Dear colleague,

The growth of an antiferromagnetic exchange coupling under poor man's scaling, and the decay of a ferromagnetic one, can be read off a 2 × 2 matrix. I will solve that matrix in closed form, join two copies of it into one scaling step, and compare the step with the general one-loop equation.

Take one impurity spin S of size 1/2, with ħ = 1, and a ladder of conduction levels ε_n = nδ, where n = −M, …, M. The Fermi energy and the temperature are zero, and the half bandwidth is D = Mδ. The electrons do not interact with one another, and all N = 2M + 1 levels have the same amplitude at the impurity. The Hamiltonian is

H = Σ_nα ε_n c†_nα c_nα + j Σ_nm S·s_nm,
s_nm = Σ_αβ c†_nα τ_αβ c_mβ.   (1)

Here c†_nα creates an electron of spin α in level n, and τ is half the vector of Pauli matrices. The exchange term equals J S·s, where J = Nj and s is the electron spin in the normalised local orbital Σ_n c_n/√N. The density of states of that orbital is ρ = 1/(Nδ) per spin direction, and I define the dimensionless coupling as

g = ρJ = j/δ.   (2)

Positive g is antiferromagnetic. When levels are removed, δ stays fixed, so g and j change in the same proportion.

Put in N electrons. At j = 0 the negative levels are full, the positive ones are empty, and level 0 holds one electron. That electron and the impurity form a singlet and a triplet. The operator X = S·τ has the eigenvalue λ = −3/4 in the singlet and λ = 1/4 in the triplet. Hence (X + 3/4)(X − 1/4) = 0, or

X² = 3/16 − X/2.   (3)

To first order in j, the splitting Δ = E(triplet) − E(singlet) equals j. I use Δ as the measure of the effective coupling: whatever a level adds to Δ has to be put into j when that level is removed.

Level 0 alone gives Δ = j, with no dependence on D. The smallest model that contains D therefore has two levels. Keep level 0 and the empty level at +D, with one electron. X commutes with this Hamiltonian, so in each spin sector we are left with the matrix

( jλ      jλ     )
( jλ      D + jλ )

Its lower eigenvalue is

E(λ) = D/2 + jλ − √(D²/4 + j²λ²).   (4)

With x = j/D, the splitting of the two-level model is

Δ₂/D = x + [√(4 + 9x²) − √(4 + x²)]/4
      = x + x²/2 − 5x⁴/16 + …,   (5)

where the series holds for |x| < 2/3.

The square bracket equals 8x²/[√(4 + 9x²) + √(4 + x²)], so for nonzero x of either sign it lies between 0 and 2|x|. An antiferromagnetic splitting is thus enlarged, while a ferromagnetic one is reduced in magnitude and keeps its sign. The matrix shows why. The empty level pushes both states down, but its matrix element is three times as large in the singlet, so at second order the singlet drops nine times as far. For j > 0 the singlet is already the lower state and the gap opens further. For j < 0 it is the upper state and the gap narrows.

The other band edge gives a second copy of this problem. Keep level 0 and the level at −D, with three electrons, and make the particle-hole substitution

c_n↑ → c†_(−n)↓,   c_n↓ → −c†_(−n)↑.

It leaves the form of the exchange term unchanged. It turns the level at −D into one at +D, adds the constant −2D to the energy, and turns three electrons into one. The singlet and triplet energies are therefore those of (4) lowered by 2D, and the splitting is again (5).

One scaling step removes both edges, so now keep the three levels −D, 0 and +D. Write n₀ for the occupation of level 0 and s₀ for its spin. The diagonal exchange terms of the edge levels give zero on a full or an empty level. Three processes remain at second order in j. They lead to different intermediate occupations, so their contributions add.

(a) An electron goes from level 0 to +D and back, at an energy cost D. The operator X acts twice on its spin, and (3) gives the contribution

−(j²/D) [3n₀/16 − S·s₀/2].

(b) An electron goes from −D to level 0 and back, again at the cost D. This is the particle-hole image of (a), in which n₀ becomes 2 − n₀ and s₀ is unchanged:

−(j²/D) [3(2 − n₀)/16 − S·s₀/2].

(c) An electron goes from −D to +D and back, at the cost 2D. The squared amplitude is j² times the trace of X² over the electron spin, which is 3/8. The contribution is the constant −3j²/(16D).

Adding these to the zeroth and first orders gives the effective Hamiltonian of level 0 and the impurity, through order j²:

H_eff = −2D − 9j²/(16D) + (j + j²/D) S·s₀.   (6)

The terms in n₀ have cancelled between the two edges, so the step generates no potential scattering. Apart from a constant, we have recovered the original exchange term with the new coupling

j′ = j + j²/D,   (7)

and each edge has supplied half of the increase.

For a check that uses no expansion, I diagonalised the three-level Hamiltonian numerically in its 18 states with three electrons and zero total spin projection. The two lowest eigenvalues give the splitting Δ₃. For each model define r = (Δ/D − x)/x². As x → 0, equation (5) requires r₂ → 1/2 and equation (7) requires r₃ → 1.

x        Δ₂/D        Δ₃/D        r₂        r₃
-0.10    -0.095031    -0.090147    0.49691    0.98530
-0.01    -0.009950    -0.009900    0.49997    0.99984
0.01     0.010050     0.010100     0.49997    0.99984
0.10     0.104969     0.109831     0.49691    0.98311

Now return to the whole ladder. At second order, each pair of levels ±nδ adds j²/(nδ) to the splitting through processes (a) and (b). Transitions from a full level to an empty one are of type (c) and shift singlet and triplet equally. Therefore

Δ/δ = g + g² (1 + 1/2 + … + 1/M) + O(g³).   (8)

Removing the outermost pair deletes the term g²/M. To keep Δ unchanged at this order, the shorter ladder must have the coupling

g′ = g + g²/M = g + g² δ/D,   (9)

which is (7) divided by δ. The three-level model thus gives the second-order step of a ladder of any length.

The general statement concerns scattering between any of the retained levels. In (a) and (b), replace c_0α by the sum of c_mα over those levels. The energy denominators now contain the energies of the retained levels as well as D. The one-loop approximation consists of keeping second order in j, dropping these energies against D, and using the resulting coupling as the input of the next step. The spin algebra is unchanged, the potential terms cancel as before, and every exchange matrix element changes according to (7).

The step removes a shell of width δ at each edge, so the half bandwidth changes by dD = −δ, and (9) reads dg = −g² dD/D. In the limit δ/D → 0,

dg/d ln D = −g².   (10)

The premises are a spin 1/2 with isotropic exchange, a flat band symmetric about the Fermi energy, |g| ≪ 1, and electron energies small compared with D.

Equation (10) says that d(1/g)/d ln D = 1. Starting from g₀ at D₀, we get

1/g(D) = 1/g₀ − ln(D₀/D).   (11)

Expanded in g₀ at D = δ, this gives g₀ + g₀² ln M + …, with M = D₀/δ. The sum in (8) approaches ln M plus Euler's constant at large M, so the ladder and the flow contain the same logarithm with the same coefficient.

By (11), ln D − 1/g does not change along the flow. For g₀ > 0 I define the one-loop Kondo temperature T_K by this invariant, with k_B the Boltzmann constant:

k_B T_K = D exp(−1/g) = D₀ exp(−1/g₀),
g(D) = 1/ln(D/(k_B T_K)).   (12)

You can see the invariance emerge in the finite step. Equation (9) is equivalent to 1/g′ = 1/g − 1/(M + g), while D falls by the factor 1 − 1/M. The logarithm of D exp(−1/g) therefore changes by

ln(1 − 1/M) + 1/(M + g) = −(g + 1/2)/M² + O(1/M³).   (13)

The terms of order 1/M cancel. Between two fixed bandwidths the number of steps grows as 1/δ, and each changes the logarithm by an amount of order δ². The total change thus vanishes as δ → 0, provided g stays bounded on that interval.

For numbers, take a model of a magnetic impurity in a metal line, with an assumed half bandwidth D₀ = 5 eV, an assumed T_K = 300 K, and an assumed M = 500 levels on each side of the Fermi energy. All values that follow belong to this model. The level spacing is δ = 10 meV and k_B T_K = 25.9 meV. Equation (12) then fixes g₀ = 0.190, so that j = 1.90 meV and x = 3.80 × 10⁻⁴.

In the first step, the closed form (5) gives Δ₂ − j = 3.608 × 10⁻⁴ meV for one edge. The diagonalisation with both edges gives Δ₃ − j = 7.215 × 10⁻⁴ meV, to be compared with j²/D₀ = 7.215 × 10⁻⁴ meV. The step (9) raises g by 7.215 × 10⁻⁵, and the continuous flow (11) over the same interval raises it by 7.225 × 10⁻⁵. The bandwidth falls by the fraction 0.002, whereas D exp(−1/g) falls by the fraction 2.76 × 10⁻⁶, in agreement with (13).

If all shells are taken at once, as in (8), the ratio of the second-order term to the first is 1.29, which exceeds one. The single step changes g by the fraction x, and (11) accumulates such steps with the coupling updated after each. Here is that flow for the two signs of the starting coupling:

D (eV)     antiferromagnetic g     ferromagnetic g
5.00       0.190                   -0.190
2.00       0.230                   -0.162
1.00       0.274                   -0.145
0.50       0.338                   -0.132
0.25       0.441                   -0.121

The antiferromagnetic solution reaches g = 1/2 at D = e² k_B T_K = 191 meV and g = 1 at D = e k_B T_K = 70.3 meV. Its pole at D = k_B T_K lies outside the premise |g| ≪ 1. Thus T_K labels the trajectory and sets the scale at which weak coupling is lost; the derivation does not establish a divergence of the coupling.

For g₀ < 0, write L = ln(D₀/D). Equation (11) becomes

g(D) = −1/(1/|g₀| + L).   (14)

The magnitude falls as D is lowered, so a coupling that starts weak stays weak. With the limit δ → 0 taken first, g tends to zero as −1/ln(D₀/D). The ratio of (14) to this asymptotic form is L/(L + 1/|g₀|), so the asymptotic form requires L ≫ 1/|g₀|, which is 5.26 here. At D = 25.9 meV, where the antiferromagnetic solution has its pole, L equals 1/|g₀| and the ferromagnetic coupling has fallen to half its starting value, g = −0.0950. The invariant D exp(−1/g) is now D₀ exp(1/|g₀|) = 967 eV. It lies above D₀, so lowering the bandwidth never reaches it.

How differently do the two signs of the coupling evolve as the band is narrowed? The plot shows the flow (11) from g₀ = ±0.190 at D₀ = 5 eV, together with the second-order form g₀ + g₀²L for the positive sign. Read from right to left, the ferromagnetic coupling shrinks slowly in magnitude, while the antiferromagnetic one pulls away from the second-order line and reaches 1/2 at the marked D = 191 meV, by which point the premise |g| ≪ 1 no longer holds.

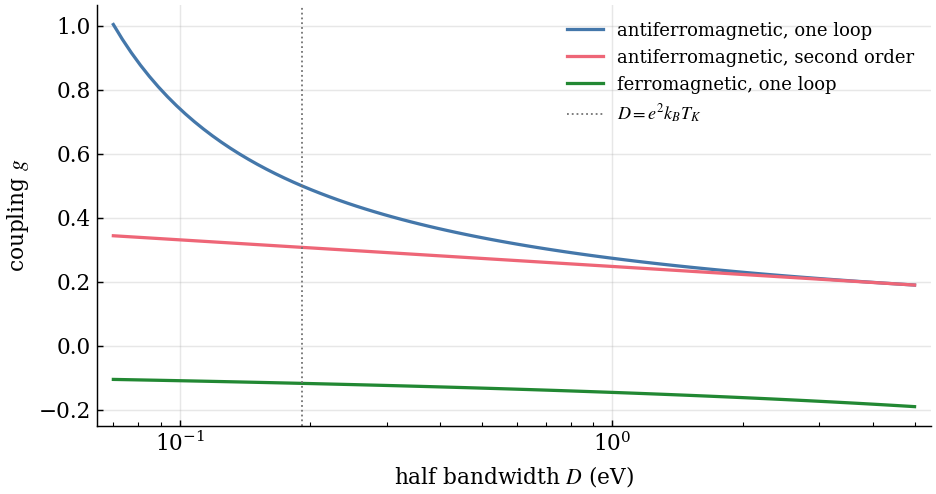

For your analysis of an antiferromagnetic impurity, (12) has two consequences. First, T_K is sensitive to the exchange, since d ln T_K/d ln g₀ = 1/g₀ at fixed D₀. Multiplying J by 1.1 takes the model from 300 K to 484 K. Second, a value of T_K does not determine D₀ and g₀ separately. A band of half width 5 eV with g = 0.190 and a band of half width 0.5 eV with g = 0.338 lie on the same trajectory. Both have T_K = 300 K, and at one loop they have the same coupling at every lower bandwidth within the range of (10).

With best regards